# How much steam is in a 10 atm furnace when the torch burns hydrogen and oxygen at 1.5 to 1?

## Question

I'm working out the gas composition for steam oxidation of silicon in a high-pressure furnace. An external torch burns hydrogen in oxygen, and all of its exhaust goes into the furnace tube. These are my data:

- total pressure in the furnace, held constant: $P = 10$ atm
- inlet flow ratio: $r = F_{\mathrm{H_2}}/F_{\mathrm{O_2}} = 1.5$
- oxygen flow: $F_{\mathrm{O_2}} = 200$ scc/s, so the hydrogen flow is 300 scc/s
- no diluent in the torch gas

Here scc/s means standard cubic centimetres per second, with the same reference temperature and pressure for every gas. Please assume complete combustion, ideal gases and no condensation, and neglect what the wafers consume.

1. What are the partial pressures of steam and oxygen? Hydrogen is 60 % of the feed and each H₂ gives one H₂O, so I expected 6.0 atm of steam. Is that right?
2. What happens to both pressures if the hydrogen controller delivers 2 % more than its setpoint?
3. Which hydrogen flow gives 9 atm of steam, with the oxygen flow and total pressure unchanged?
4. Suppose 40 scc/s of nitrogen purge also enters the furnace and mixes with the torch gas. What are the pressures at the original ratio? Can I still reach 9 atm of steam, and does the 2 % hydrogen error matter there?

## Answer

The steam pressure is **8.57 atm**, and the remaining **1.43 atm** is oxygen. Your count of water molecules is right, but the fraction has to be taken of the gas that leaves the torch, and that gas contains fewer molecules than the feed.

### The balance behind the formula

The reaction is

$$\mathrm{H_2} + \tfrac12\,\mathrm{O_2} \rightarrow \mathrm{H_2O}.$$

"Complete combustion" means here that it runs until one reactant is used up, with water as the sole product. Burning all the hydrogen takes an oxygen flow of $F_{\mathrm{H_2}}/2$. This much is available if $F_{\mathrm{H_2}}/2 \le F_{\mathrm{O_2}}$, which is the condition $r \le 2$. Your ratio satisfies it.

For ideal gases, volumes referred to one common temperature and pressure are proportional to amounts of substance. A flow in scc/s therefore serves as a molar flow, for steam as well. It doesn't state the actual volume flow in the hot tube.

In steady state the flows are:

| Gas | Into the torch | Out of the torch | Out, with your data |
|---|---|---|---|
| H₂ | $rF_{\mathrm{O_2}}$ | 0 | 0 |
| O₂ | $F_{\mathrm{O_2}}$ | $(1-r/2)F_{\mathrm{O_2}}$ | 50 scc/s |
| H₂O | 0 | $rF_{\mathrm{O_2}}$ | 300 scc/s |
| Total | $(1+r)F_{\mathrm{O_2}}$ | $(1+r/2)F_{\mathrm{O_2}}$ | 350 scc/s |

The oxygen atoms confirm the third column. Per inlet O₂ molecule, $r$ atoms leave in water and $2(1-r/2)=2-r$ leave in O₂, which adds up to the 2 that came in.

With no other gas source and no uptake by the wafers, the furnace gas has the composition of the torch exhaust. In an ideal mixture each partial pressure is the mole fraction times the total pressure:

$$p_{\mathrm{H_2O}} = \frac{r}{1+r/2}\,P, \qquad p_{\mathrm{O_2}} = \frac{1-r/2}{1+r/2}\,P.$$

Multiplying numerator and denominator by 2 gives

$$\boxed{\,p_{\mathrm{H_2O}} = \frac{2r}{2+r}\,P, \qquad p_{\mathrm{O_2}} = \frac{2-r}{2+r}\,P \qquad (0\le r\le 2)\,}$$

The two pressures add up to $P$. At $r=0$ the furnace holds pure oxygen, and at $r=2$ it holds pure steam.

### 1. Your furnace

Inserting the data:

$$p_{\mathrm{H_2O}} = \frac{2\times 1.5}{2+1.5}\times 10\ \text{atm} = 8.57\ \text{atm},$$

$$p_{\mathrm{O_2}} = \frac{2-1.5}{2+1.5}\times 10\ \text{atm} = 1.43\ \text{atm}.$$

Your estimate of 6.0 atm divides the water flow by the *inlet* total, $(1+r)F_{\mathrm{O_2}}$. Each water molecule formed removes one H₂ and half an O₂, so the total flow drops by half a molecule. The correct divisor is $(1+r/2)F_{\mathrm{O_2}}$, which raises the estimate by the factor

$$\frac{1+r}{1+r/2} = 1.43.$$

The drop in molecule number doesn't lower the furnace pressure, because $P$ is held constant. It changes the fractions into which $P$ is divided.

### 2. A hydrogen flow that is too high

With the oxygen flow fixed, the real ratio is

$$r' = (1+2/100)\times 1.5 = 1.53.$$

This is still below 2, so the same formulas apply:

$$p'_{\mathrm{H_2O}} = 8.669\ \text{atm}, \qquad p'_{\mathrm{O_2}} = 1.331\ \text{atm}.$$

Steam rises by 1.13 %, while oxygen falls by 6.80 %. The reason for the difference is visible in the derivatives at constant $P$:

$$\frac{dp_{\mathrm{H_2O}}}{dr} = \frac{4P}{(2+r)^2} = -\frac{dp_{\mathrm{O_2}}}{dr}.$$

Both pressures change by the same number of atmospheres, here 0.0971 atm, because their sum is fixed. Relative to its starting value, the smaller pressure changes more, by the factor

$$\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{O_2}}} = \frac{2r}{2-r} = 6.$$

### 3. The setting for the higher steam pressure

Let $x = p_{\mathrm{H_2O}}/P$ be the desired steam fraction. From $x(2+r)=2r$ follows

$$r = \frac{2x}{2-x}.$$

Your target has $x = 9\ \text{atm}/(10\ \text{atm}) = 0.90$, so

$$r = \frac{2\times 0.90}{2-0.90} = 1.636.$$

The hydrogen flow is then

$$F_{\mathrm{H_2}} = 1.636\times 200\ \text{scc/s} = 327.3\ \text{scc/s}.$$

The ratio is below 2, so the formula was used within its range. A hydrogen flow 2 % above this setpoint would give $r=1.669$, and all the hydrogen would still burn.

### 4. With the nitrogen purge

Treat the nitrogen as inert and define $d = F_{\mathrm{N_2}}/F_{\mathrm{O_2}}$. For your flows,

$$d = \frac{40\ \text{scc/s}}{200\ \text{scc/s}} = 0.20.$$

The purge adds $dF_{\mathrm{O_2}}$ to the total flow, which becomes $(1+r/2+d)F_{\mathrm{O_2}}$. The flows of steam and oxygen stay as they were. Hence, for $r\le 2$,

$$p_{\mathrm{H_2O}} = \frac{2rP}{2+r+2d},\qquad p_{\mathrm{O_2}} = \frac{(2-r)P}{2+r+2d},\qquad p_{\mathrm{N_2}} = \frac{2dP}{2+r+2d}.$$

At the original ratio $r=1.5$ this gives:

| Gas | Without purge | With purge |
|---|---|---|
| H₂O | 8.57 atm | 7.69 atm |
| O₂ | 1.43 atm | 1.28 atm |
| N₂ | 0 | 1.03 atm |

The purge lowers steam and oxygen by the same factor, $(2+r)/(2+r+2d)$, and leaves their ratio unchanged.

**Can the target still be reached?** Solving the steam formula for $r$ gives

$$r = \frac{2x(1+d)}{2-x} = \frac{2\times 0.90\times(1+0.20)}{2-0.90} = 1.964.$$

This is below 2, so the answer is yes. The hydrogen flow has to be 392.7 scc/s, and the oxygen pressure falls to 0.0833 atm.

There is little room above this target. For $r\le2$ the steam pressure rises with $r$. Beyond $r=2$ the oxygen limits the reaction: the water flow stays at $2F_{\mathrm{O_2}}$, and unburnt hydrogen leaves at $(r-2)F_{\mathrm{O_2}}$. With the nitrogen the total flow is $(r+d)F_{\mathrm{O_2}}$, so

$$p_{\mathrm{H_2O}} = \frac{2P}{r+d}, \qquad p_{\mathrm{H_2}} = \frac{(r-2)P}{r+d} \qquad (r\ge 2).$$

Now the steam pressure falls as $r$ grows. Its maximum therefore lies at $r=2$, where

$$p_{\mathrm{H_2O,max}} = \frac{2P}{2+d} = 9.09\ \text{atm}.$$

**Does the hydrogen error matter?** Here it does. Raising the hydrogen flow by 2 % gives

$$r' = (1+2/100)\times 1.964 = 2.003,$$

which exceeds 2. The torch then passes 0.58 scc/s of unburnt hydrogen into the furnace, and the hydrogen partial pressure there is

$$p_{\mathrm{H_2}} = \frac{(r'-2)P}{r'+d} = 0.013\ \text{atm}.$$

At these oxygen and purge flows and this total pressure, a setpoint calculated for 9 atm of steam doesn't keep the furnace free of hydrogen when the hydrogen flow is 2 % too high. To keep $r'\le 2$ under that error, the setpoint must satisfy

$$r \le \frac{2}{1+2/100} = 1.961.$$

With the purge on, this limit corresponds to a setpoint steam pressure of 8.993 atm, just short of your target. With the purge off, the setting from part 3 gives 9 atm of steam at the setpoint flow, and all the hydrogen still burns when that flow is 2 % too high.

Without the purge, the steam pressure reaches the target well below $r=2$, whereas with the purge it does so only just below $r=2$. The curves show the steam pressure against the inlet ratio at a total pressure of 10 atm and an oxygen flow of 200 scc/s, with a nitrogen flow of either zero or 40 scc/s. Both peak at $r=2$, but the peak with the purge is barely above the target.

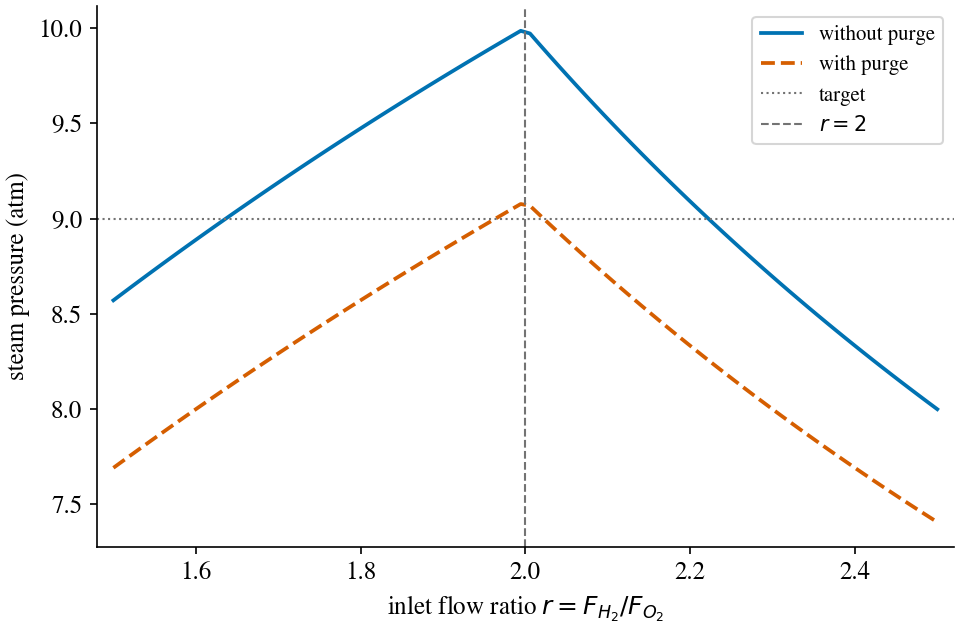

